Memory window and depolarising field of a ferroelectric FET

STATEMENT

A gate electrode, a ferroelectric film of thickness d, an interlayer and a grounded channel form a one-dimensional stack. On its saturated loop the film has the switching polarisation

P(E) = Ps tanh[(E ∓ Ec)/(2δ)], δ = Ec / ln[(1 + Pr/Ps)/(1 − Pr/Ps)],

with the upper sign for rising field and the lower sign for falling field. Then:

(1) The channel is at flat band when ε_F E + P = 0. This occurs at E = +E₀ on the rising branch and at E = −E₀ on the falling branch, where E₀ is the one positive root of

ε_F E₀ = Ps tanh[(Ec − E₀)/(2δ)].

(2) The memory window, the distance between the two flat-band gate voltages, is

W = 2E₀d ≈ 2Ec d/(1 + κ), κ = 2δε_F/Ps,

and it obeys W < 2Ec d/(1 + κ) < 2Ec d.

(3) At zero gate bias the field in the film opposes P and has the magnitude

Edep = P / [ε_F (1 + C_IS/C_F)], C_F = ε_F/d.

Here P is the polarisation present at that field, not the remanent value Pr.

CONVENTIONS AND PREMISES

The axis points from gate to channel, and E, P and the displacement D are components along it. The permittivity ε_F is absolute (it includes ε₀) and describes the linear response beside P, so D = ε_F E + P. Capacitances are per area. The parameters obey Ec > 0, ε_F > 0 and 0 < Pr < Ps.

P is uniform, there is no leakage, and the film, the interlayer and their interfaces hold no free charge. The field vanishes beyond the channel. The gate then carries the charge D per area and the channel carries −D.

V is the gate voltage measured from the flat-band voltage of the same stack with P = 0. This offset is taken as zero where "zero gate bias" is used. V_IS(D) is the voltage across interlayer and channel together. It is continuous, odd and strictly increasing in D, so V_IS(0) = 0. The capacitance C_IS = D/V_IS is the ratio of total charge to total voltage at the operating point, not a derivative.

For a channel with a linear band crossing, "flat band" means charge neutrality. Each gate sweep starts from saturation, so the film follows the full branches.

The parameter δ fixes the remanence: at E = 0 the falling branch gives Ps tanh[Ec/(2δ)], and Ec/(2δ) = ½ ln[(1 + Pr/Ps)/(1 − Pr/Ps)] = artanh(Pr/Ps), so the value is Pr.

FIRST DERIVATION: FIELDS AND VOLTAGES

Step 1. Flat band. The channel charge is −D, so a neutral channel requires D = 0, which is ε_F E + P = 0. On the falling branch this reads

ε_F E + Ps tanh[(E + Ec)/(2δ)] = 0.

The left side increases strictly with E. It equals −ε_F Ec < 0 at E = −Ec and Pr > 0 at E = 0. There is one root, E = −E₀, with 0 < E₀ < Ec. The rising branch follows from the falling one by reversing both E and P, so its root is +E₀.

Step 2. Window. The voltages across the stack add:

V = Ed + V_IS(D).

At D = 0 the second term vanishes. The flat-band voltages are therefore −E₀d and +E₀d, and W = 2E₀d. The interlayer and the channel do not enter W.

Step 3. Closed form. Put x = (Ec − E₀)/(2δ) > 0. Multiplying ε_F E₀ = Ps tanh x by 2δ/Ps gives

κE₀ = 2δ tanh x = (Ec − E₀) − 2δ(x − tanh x),

and hence

E₀ = [Ec − 2δ(x − tanh x)]/(1 + κ).

The derivative of x − tanh x is tanh²x, which lies between 0 and x². Therefore 0 < x − tanh x < x³/3. Dropping this term gives E₁ = Ec/(1 + κ), with the error

0 < E₁ − E₀ < 2δx³/[3(1 + κ)].

Since tanh x = ε_F E₀/Ps < ε_F Ec/Ps, the error is of third order in ε_F Ec/Ps at fixed δ. This gives the meaning of the sign ≈ in (2) and proves both inequalities there.

Step 4. Zero bias. After positive saturation the gate voltage is lowered to V = 0 along the falling branch. The sum Ed + V_IS(D) increases strictly with E. It equals −E₀d < 0 at E = −E₀ and V_IS(Pr) > 0 at E = 0. Its zero is at E = −Edep with

0 < Edep < E₀ < Ec.

With V_IS = D/C_IS the condition V = 0 becomes

Ed + (ε_F E + P)/C_IS = 0.

Multiplication by C_IS and collection of E give E(ε_F + C_IS d) = −P. Because C_IS d = ε_F C_IS/C_F,

E = −P/[ε_F(1 + C_IS/C_F)],

which is (3). The value of P is fixed by the branch itself, P = Ps tanh[(Ec − Edep)/(2δ)]. Negative saturation gives the same magnitudes with reversed signs.

SECOND DERIVATION: VIRTUAL WORK

Step 1. The functional. A change of D does the work E dD per volume of film. With D = ε_F E + P this is d(ε_F E²/2) + E dP. On the falling branch the field as a function of polarisation is −Ec + 2δ artanh(P/Ps). Its integral from P = 0 is the branch potential

U(P) = −Ec P + 2δ[P artanh(P/Ps) + (Ps/2) ln(1 − P²/Ps²)].

Let Φ(D) be the integral of V_IS from 0 to D. The gate supply delivers V dD per area. With E = (D − P)/ε_F, the function whose independent variations in P and D express the balance of virtual work is

G(P, D) = d[U(P) + (D − P)²/(2ε_F)] + Φ(D) − VD.

U is strictly convex because its derivative, the branch field, increases with P. The square is convex in P and D jointly, and Φ is convex because V_IS increases. A stationary point of G is therefore its minimum.

Step 2. Flat band. At D = 0 the variation of P minimises

H(P) = U(P) + P²/(2ε_F).

For small P/Ps the bracket in U starts with P²/(2Ps), so up to second order

H(P) ≈ −Ec P + δP²/Ps + P²/(2ε_F).

Setting the derivative to zero gives

P₁ = Ec/(2δ/Ps + 1/ε_F) = ε_F Ec/(1 + κ).

Step 3. Bound. The derivative of the full H exceeds that of the quadratic form by 2δ[artanh(P/Ps) − P/Ps], which is positive for 0 < P < Ps. The derivative of H at P = 0 is −Ec < 0. If P₁ < Ps, the derivative of H is positive at P₁, so the true minimum P₀ obeys 0 < P₀ < P₁. If P₁ ≥ Ps, the same inequality follows from P₀ < Ps.

Step 4. Window. The variation of D gives

V = d(D − P)/ε_F + V_IS(D).

At D = 0 and P = P₀ this is V = −P₀d/ε_F. The rising branch has the mirrored potential U(−P) and gives +P₀d/ε_F. Hence

W = 2P₀d/ε_F < 2P₁d/ε_F = 2Ec d/(1 + κ) < 2Ec d,

and the quadratic form of H yields the approximation in (2).

Step 5. Zero bias. With V = 0 and V_IS = D/C_IS, the variation of D at given P reads (D − P)/C_F + D/C_IS = 0. Thus

D = P C_IS/(C_F + C_IS),

E = (D − P)/ε_F = −(P/ε_F) C_F/(C_F + C_IS),

whose magnitude is (3). The variation of P requires the branch field at P to equal −Edep, which fixes P.

WORKED MODEL: A Pb(Zr,Ti)O₃-TYPE FILM GATING A GRAPHENE-TYPE SHEET

All parameters are assumed, and the results belong to this model. The film has d = 100 nm, Ps = 0.3 C/m², Pr = 0.2 C/m², Ec = 0.01 V/nm and relative permittivity 300. The interlayer has thickness 1 nm and relative permittivity 4. The sheet has bands ±ħvk with fourfold degeneracy and v = 10⁶ m/s, and is at zero temperature.

Window:

δ = 0.00621 V/nm
κ = 0.110
2Ec d = 2.0000 V
2Ec d/(1 + κ) = 1.8018 V
W from the root E₀ = 1.8014 V

Channel voltage. The states filled up to wave number k number n = k²/π per area. With n = D/q for D > 0, where q is the elementary charge, the channel contributes (ħv/q)√(πD/q), so

V_IS = D/C_I + (ħv/q)√(πD/q),

where C_I = 0.0354 F/m² is the interlayer capacitance. For D < 0 the voltage changes sign.

Zero bias after positive saturation. Solving Ed + V_IS(D) = 0 on the falling branch gives:

Edep = 0.00839 V/nm
P = 0.0387 C/m²
D/q = 1.03 × 10¹³ cm⁻² electrons in the sheet
C_IS = 0.0196 F/m²
C_F = 0.0266 F/m²

These values satisfy (3). The polarisation held at zero bias is less than a quarter of Pr. Putting Pr in place of P in (3) at the same C_IS would give 0.0433 V/nm. This exceeds Ec, and at such an opposing field the falling branch has P < 0, in contradiction to the positive value inserted. The field and the polarisation must therefore be solved together.

Where on the falling branch does the film sit at zero gate bias, and where at flat band? The polarisation of the branch is plotted against the opposing field −E, together with the polarisation that each condition requires at that field, for the 100 nm film, the 1 nm interlayer and the other parameters of the model. The branch meets the zero-bias curve at Edep = 0.00839 V/nm, just before it reaches the flat-band line at E₀ = 0.00901 V/nm, and by then P has fallen far below its zero-field value Pr.

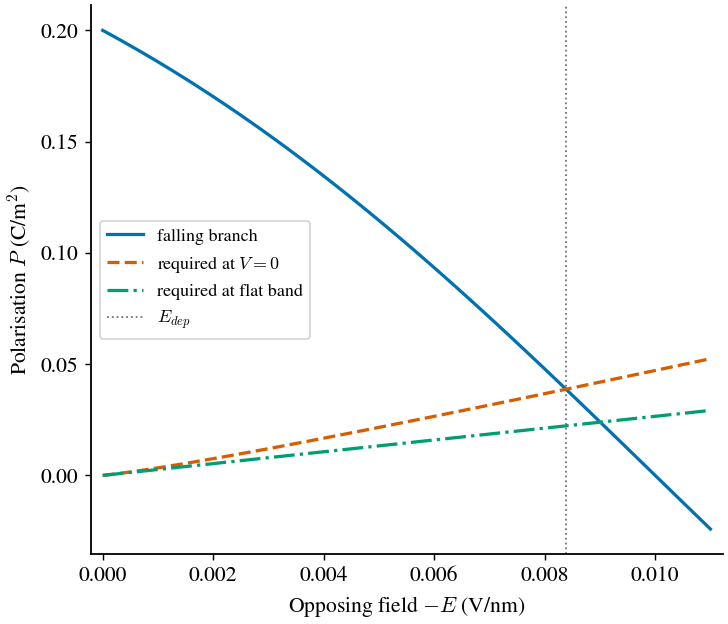

WHAT EACH ROUTE ASSUMES

Both routes use the premises listed above: a uniform film on its saturated tanh loop, a linear background ε_F, no free charge in the film, the interlayer or at their interfaces, no leakage, and a stack voltage V_IS that depends on D alone.

The first route assumes Gauss's law for the layer charges and the addition of voltages. It takes the branch as a function P(E) and needs no stored energy. Its closed form replaces tanh x by x.

The second route assumes the balance of virtual work for independent changes of P and D along one branch. It needs the inverse function E(P) and its integral U. This potential belongs to one branch and is not a free energy of the whole hysteresis loop. Its closed form keeps U up to second order in P.